Pairing isotherm of hydrogen on surface dimers

Dear colleague,

Your scanning tunnelling images sort the dimers of a partly hydrogenated Si(100) surface into three classes: bare, singly occupied and full. Below I derive how the three fractions follow from the coverage and one pairing energy, and how your counts give that energy back.

PREMISES AND CONVENTIONS

(a) The surface has N dimers. Each dimer offers two equivalent sites, left and right, and each site holds at most one hydrogen atom.

(b) There are n hydrogen atoms. The coverage θ counts atoms per site, so θ = n/(2N), with 0 < θ < 1.

(c) During the anneal at temperature T the atoms move between dimers until equilibrium is reached, and none are lost.

(d) Dimers do not interact with one another. A dimer with 0, 1 or 2 atoms in a specified arrangement has free energy F₀, F₁ or F₂. These include vibrations and electron spin, but not the choice between left and right, which I count separately.

(e) The pairing energy is ε = 2F₁ − F₀ − F₂. It is the free energy gained when two singly occupied dimers become one full and one bare dimer. I take ε > 0 and write x = exp(−ε/kT), so that 0 < x < 1.

The word "free" in (e) matters. Suppose the unpaired electron of a singly occupied dimer has two spin states of equal energy, and no other internal factor enters. Then F₁ = E₁ − kT ln 2, F₀ = E₀ and F₂ = E₂. With ΔE = 2E₁ − E₀ − E₂ this gives

    ε = ΔE − 2kT ln 2.    (1)

STEP 1. ONE FREE NUMBER

Let N₀, N₁ and N₂ be the numbers of bare, singly occupied and full dimers. Counting dimers and counting atoms gives

    N₀ + N₁ + N₂ = N,    N₁ + 2N₂ = n.

Hence N₁ = n − 2N₂ and N₀ = N − n + N₂. Once N and n are fixed, N₂ alone describes the populations. Raising N₂ by one raises N₀ by one and lowers N₁ by two, which is the pairing reaction.

STEP 2. THE STATISTICAL WEIGHT

The three classes can be distributed over the dimers in N!/(N₀! N₁! N₂!) ways. Each singly occupied dimer then has its atom on the left or on the right, which contributes a factor 2^N₁.

The total free energy of a specified arrangement is

    N₀F₀ + N₁F₁ + N₂F₂ = (N − n)F₀ + nF₁ − εN₂,

as substitution of N₀ and N₁ from step 1 shows. The first two terms are the same for all arrangements and cancel from every probability. The probability of finding N₂ full dimers is therefore proportional to

    W(N₂) = [N!/(N₀! N₁! N₂!)] · 2^N₁ · x^(−N₂).    (2)

STEP 3. THE MOST PROBABLE POPULATION

Compare neighbouring values of N₂. The factorials contribute N₁(N₁ − 1)/[(N₀ + 1)(N₂ + 1)], the loss of two left-right choices contributes 1/4, and the pairing energy contributes 1/x:

    W(N₂ + 1)/W(N₂) = N₁(N₁ − 1) / [4x (N₀ + 1)(N₂ + 1)].    (3)

As N₂ grows, the numerator falls and the denominator rises, so this ratio decreases steadily. The weight thus climbs while the ratio exceeds 1 and descends afterwards.

Now let N grow at fixed θ, and write dᵢ = Nᵢ/N. The ratio tends to

    d₁²/(4x d₀d₂).

It grows without bound where d₀ or d₂ goes to zero, and it vanishes where d₁ goes to zero. Being continuous and decreasing in d₂, it equals 1 at one value d₂*.

The probability gathers at this value. Take any small fixed δ > 0. For N large enough, the ratio at d₂* + δ/2 lies below some number q < 1 that does not depend on N, and by monotonicity it stays below q for larger d₂. Going on to d₂* + δ takes about Nδ/2 further steps, so the weight there is smaller by a factor of about q^(Nδ/2) or less. The same argument with the inverse ratio covers the other side. At most N + 1 values of N₂ exist, so the total probability outside the window of half-width δ tends to zero. In the large-N limit the fractions therefore obey

    d₁² = 4x d₀d₂.    (4)

This is the mass-action law of the pairing reaction. The factor 4 comes from the two left-right choices that a pairing event removes.

STEP 4. SOLVING FOR THE FRACTIONS

Divided by N, the counting relations of step 1 read

    d₂ = θ − d₁/2,    d₀ = 1 − θ − d₁/2.    (5)

Insert these in (4) and multiply out:

    d₁² = 4x[θ(1 − θ) − d₁/2 + d₁²/4]
        = 4xθ(1 − θ) − 2x d₁ + x d₁².

Collecting terms gives

    (1 − x)d₁² + 2x d₁ − 4xθ(1 − θ) = 0.    (6)

For 0 < x < 1 the leading coefficient is positive and the constant term is negative. The two roots then have opposite signs, and the positive one is the physical fraction:

    d₁ = [−x + √(x² + 4x(1 − x)θ(1 − θ))]/(1 − x),
    d₂ = θ − d₁/2.    (7)

This is the pairing isotherm. It remains to check that d₀ and d₂ are positive. At d₁ = 2θ the left side of (6) equals 4θ², and at d₁ = 2(1 − θ) it equals 4(1 − θ)². Both are positive, while the left side is negative between zero and the positive root. The root therefore lies below 2θ and below 2(1 − θ), and by (5) both d₂ and d₀ are positive.

STEP 5. WHAT THE ISOTHERM SAYS

Multiply numerator and denominator of (7) by x + √(x² + 4x(1 − x)θ(1 − θ)). The factor 1 − x cancels, leaving

    d₁ = 4xθ(1 − θ) / [x + √(x² + 4x(1 − x)θ(1 − θ))].    (8)

Three consequences follow.

First, as ε goes to zero, x goes to 1 and d₁ goes to 2θ(1 − θ). This is the result for independent random filling of sites: one site full, the other empty, in two ways.

Second, θ enters d₁ through the product θ(1 − θ) alone. Coverages θ and 1 − θ give the same singly occupied fraction. By (7), d₁ rises with this product, so it is largest at θ = 1/2.

Third, at θ = 1/2 the square root in (7) becomes √x, and

    d₁ = √x/(1 + √x) = 1/[1 + exp(ε/2kT)].    (9)

Half the pairing energy stands in the exponent, because one pairing event removes two singly occupied dimers.

The singly occupied fraction d₁ from (8) is plotted against ε/kT, with the coverage held at θ = 1/2, 1/4 and 1/10. Each curve starts at its random-filling value 2θ(1 − θ) and falls towards zero as the pairing energy grows. The curve for half coverage stays highest throughout.

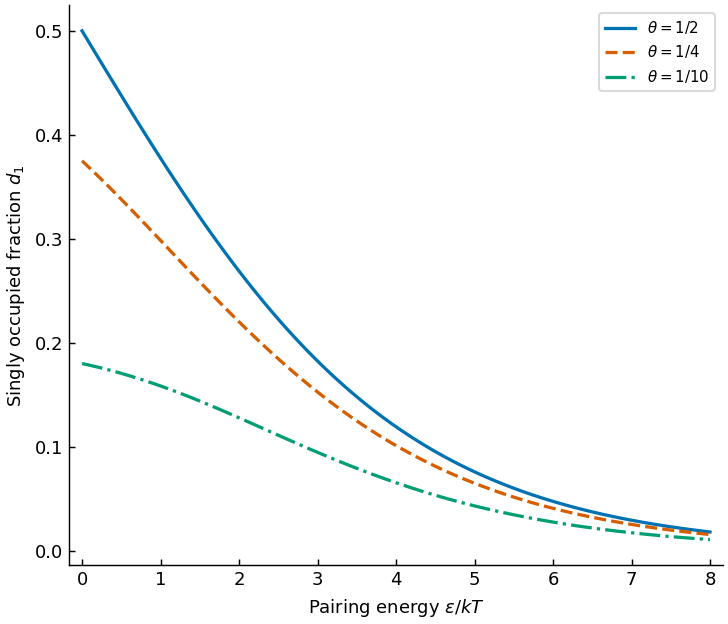

STEP 6. FROM COUNTS BACK TO THE ENERGY

Suppose your image resolves every dimer in a field and preserves the populations of the anneal. Let N, n and the Nᵢ now refer to that field. Since dimers do not interact, the weight of the whole surface is a product of a factor for the field and a factor for the rest. Given the number n of atoms found in the field, the weight (2) therefore applies to the field itself. Solving (4) for the energy gives the estimate

    ε = kT ln[4N₀N₂/N₁²].    (10)

Its statistical error follows from the width of W. For large N the logarithm of the ratio (3) is 2 ln N₁ − ln N₀ − ln N₂ plus a constant. Its derivative with respect to N₂, with N₁ falling by two and N₀ rising by one per step, is −1/σ², where

    1/σ² = 1/N₀ + 1/N₂ + 4/N₁.    (11)

Near its maximum, ln W is thus a downward parabola with curvature −1/σ². Over deviations of order √N the cubic term is of order N^(−1/2), since the third derivative is of order 1/N². To leading order N₂ is therefore normally distributed with standard deviation σ, and N₁, which changes by two per step, has standard deviation 2σ.

Differentiating (10) in the same way gives dε/dN₂ = kT/σ². A scatter σ in N₂ then produces a scatter in the inferred energy of

    δε = (kT/σ²)·σ = kT/σ.    (12)

At half coverage N₀ = N₂ = N(1 − d₁)/2, and (11) reduces to σ² = N d₁(1 − d₁)/4. The singly occupied count then scatters by

    2σ = √[N d₁(1 − d₁)].    (13)

ILLUSTRATION: A HALF-COVERED SURFACE ANNEALED AT 600 K

Take a model of your half-covered Si(100) surface, θ = 1/2, and a counted field of 2000 dimers. For the pairing energy I use an assumed value, ε = 0.25 eV, so the numbers below belong to the model.

The thermal energy is kT = 0.0517 eV, which gives ε/kT = 4.84 and x = 0.00794. Equation (9) yields d₁ = 0.0818, and (5) yields d₂ = d₀ = 0.459. The expected counts are:

    bare dimers:              918
    singly occupied dimers:   164
    full dimers:              918

Random filling would leave half of all dimers singly occupied, that is 1000 of them.

By (13) the singly occupied count scatters by 12 from one such field to another with the same number of atoms. By (12) a single field fixes the pairing energy with a standard deviation of 8.4 meV, for a known temperature and error-free classification of the dimers.

If the spin doublet is the one internal factor, (1) converts the assumed ε into an energy difference ΔE = 0.322 eV. That ΔE is the quantity to set beside a computed total-energy difference without spin entropy, while the ε from your counts through (10) already contains the spin term.